# Is the remaining thickness really uniform?

**Student:** My simulation etches a W film back to a TiN liner. It reads the etch rate at the start of each time step and keeps it until the step ends. For the step that crosses the boundary, I was told that the mean overetch is $(R_1-R_2)\Delta t/2$. Where does the one half come from?

**Lecturer:** From an assumption about the W left when that step begins. Let us fix the premises first. The surface is flat, and W and TiN etch at constant rates $R_1>R_2$. All steps have length $\Delta t$, and the front position carries no error from the spatial grid. The liner is thicker than $s=R_1\Delta t$, the W removed in one full step.

Let the crossing step begin with W thickness $d$, where $0<d<s$. The code moves the front by $R_1\Delta t$. The correct motion uses up $d$ in a time $d/R_1$ and spends the rest of the step in TiN. The overetch is the difference:

$$E=R_1\Delta t-\left[d+R_2\left(\Delta t-\frac{d}{R_1}\right)\right]=(R_1-R_2)\left(\Delta t-\frac{d}{R_1}\right).$$

With $u=d/s$ this is $E=(R_1-R_2)\Delta t\,(1-u)$. Now average:

$$\langle E\rangle=(R_1-R_2)\Delta t\,(1-\langle u\rangle).$$

If $d$ is uniform on $[0,s]$, then $\langle u\rangle=1/2$. That is where the assumption enters.

**Student:** But my film has one thickness. Nothing about $d$ is random.

**Lecturer:** Then there is nothing to average, and you should use $E$ itself. Take a model of your etch-back with assumed rates $R_1=$ 5 nm/s and $R_2=$ 0.5 nm/s. The film is 201 nm thick and the step is 1 s, so $s=$ 5 nm. After 40 full steps, $d=$ 1 nm remains. The overetch is 3.60 nm, while the uniform mean is 2.25 nm.

**Student:** Fine, but thickness varies across the wafer. After that many steps, surely $d$ has been scrambled into a uniform distribution?

**Lecturer:** The steps scramble nothing. Each one removes the same $s$ everywhere, so $u$ is the fractional part of $H/s$, where $H$ is the initial W thickness at a point. The distribution of $u$ therefore follows from that of $H/s$.

Let us drop uniformity and give $H$ a Gaussian distribution with mean $\bar H$ and standard deviation $\sigma$. We need the average of $1-u$, which is a periodic function of $H/s$. Its Fourier series has mean $1/2$, no cosine terms, and sine coefficients

$$2\int_0^1(1-u)\sin(2\pi nu)\,du=\frac{1}{\pi n}.$$

Hence, away from the jumps,

$$1-u=\frac12+\sum_{n=1}^{\infty}\frac{\sin(2\pi nH/s)}{\pi n}.$$

**Student:** A Gaussian also allows negative thickness. And what about the jumps?

**Lecturer:** The jumps lie at isolated values of $H$, which have zero probability. For negative $H$ we extend the periodic function. In our model I assume $\sigma=$ 1 nm, and the probability of $H<0$ is then below 1 × 10⁻¹². Excluding those values changes the mean by at most this probability times $(R_1-R_2)\Delta t$.

Now write $H=\bar H+\sigma z$, with $z$ a standard normal variable, and set $b=2\pi n\sigma/s$. Expand the sine of the sum. The part containing $\sin bz$ is odd and averages to zero, while $\langle\cos bz\rangle=e^{-b^2/2}$. Therefore

$$\left\langle\sin\frac{2\pi nH}{s}\right\rangle=q^{n^2}\sin\frac{2\pi n\bar H}{s},\qquad q=e^{-2\pi^2\sigma^2/s^2}.$$

The partial sums of the sawtooth series are uniformly bounded, so we may average term by term:

$$\langle E\rangle=(R_1-R_2)\Delta t\left[\frac12+\sum_{n=1}^{\infty}\frac{q^{n^2}}{\pi n}\sin\frac{2\pi n\bar H}{s}\right].$$

The first correction to the uniform result is the term with $n=1$:

$$\delta E=\frac{(R_1-R_2)\Delta t}{\pi}\,e^{-2\pi^2\sigma^2/s^2}\sin\frac{2\pi\bar H}{s}.$$

**Student:** You kept one term of an infinite series. Why should I trust it?

**Lecturer:** Bound the rest. For $n\ge2$ we have $n^2-4=(n-2)(n+2)\ge5(n-2)$ for $n\ge3$, with equality to zero at $n=2$. So $q^{n^2}\le q^4q^{5(n-2)}$. Also $1/n\le1/2$ and $|\sin|\le1$. Summing the geometric series gives

$$|\text{remainder}|\le(R_1-R_2)\Delta t\,\frac{q^4}{2\pi(1-q^5)}.$$

In the model, $\sigma/s=$ 0.200 and $q=$ 0.454. The bound is 0.0310 nm, and the first correction is 0.619 nm.

**Student:** So how wrong was my one half?

**Lecturer:** The correction is 27.5 % of the uniform mean. Here is the comparison, together with a direct average of $E$ over the Gaussian and the same film at half the time step. All lengths are in nm.

| $\Delta t$ (s) | Uniform mean | First correction | Their sum | Direct average |
|---|---|---|---|---|
| 1 | 2.25 | 0.619 | 2.87 | 2.89 |
| 0.500 | 1.12 | 0.0179 | 1.14 | 1.14 |

**Student:** Halving the step should halve the overetch. Why does the correction fall by so much more?

**Lecturer:** Its prefactor does halve. But $s$ halves too, so $\sigma/s$ doubles and $q$ becomes $q^4$. The sine also changes, because $\bar H/s$ doubles. In this model the correction drops to 1.59 % of the new uniform mean.

**Student:** Does the correction at least have a fixed sign, so that I can call the one half a lower bound?

**Lecturer:** No. The sine is positive when the fractional part of $\bar H/s$ lies between 0 and $1/2$, and negative when it lies between $1/2$ and 1. Our film is in the first group. Add $s/2$ to its mean thickness and $\delta E$ changes sign with the same magnitude.

**Student:** Then between those cases it vanishes. Is $d$ uniform there?

**Lecturer:** It need not be. If $\bar H$ is a whole multiple of $s/2$, every sine in the series is zero, and the mean is $(R_1-R_2)\Delta t/2$ for any $\sigma>0$. The distribution of $u$ is then symmetric about $1/2$, which already gives $\langle u\rangle=1/2$. Uniformity is sufficient for the result, but not necessary.

The sign change and the zeros between show up when the mean overetch, summed over the first six terms of the series, is plotted against $\bar H$ for three thickness spreads, with $R_1=$ 5 nm/s, $R_2=$ 0.5 nm/s and $\Delta t=$ 1 s held fixed. All three curves cross the uniform mean at whole multiples of $s/2$. Between these crossings they lie alternately above and below it, and the deviation shrinks as $\sigma$ grows.

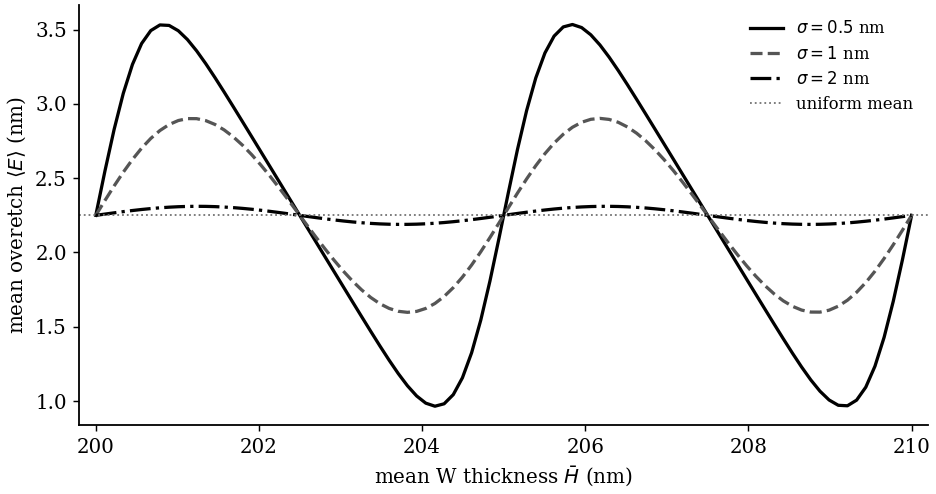

**Student:** So before I quote the one half, I compare the thickness spread with the W removed per step?

**Lecturer:** For Gaussian thickness, yes, and you can turn that into a criterion. Since $|\sin|\le1$, the first correction relative to the uniform mean is at most $2q/\pi$. To keep it below a chosen fraction $\varepsilon<2/\pi$, it is sufficient that

$$\Delta t<\frac{\pi\sigma}{R_1}\sqrt{\frac{2}{\ln[2/(\pi\varepsilon)]}}.$$

For $\varepsilon=$ 1 %, any step shorter than 0.436 s is sufficient in our model. This makes the one half a good estimate of the mean to that tolerance, up to the remainder we bounded. The overetch at a single point still follows from its own $d$.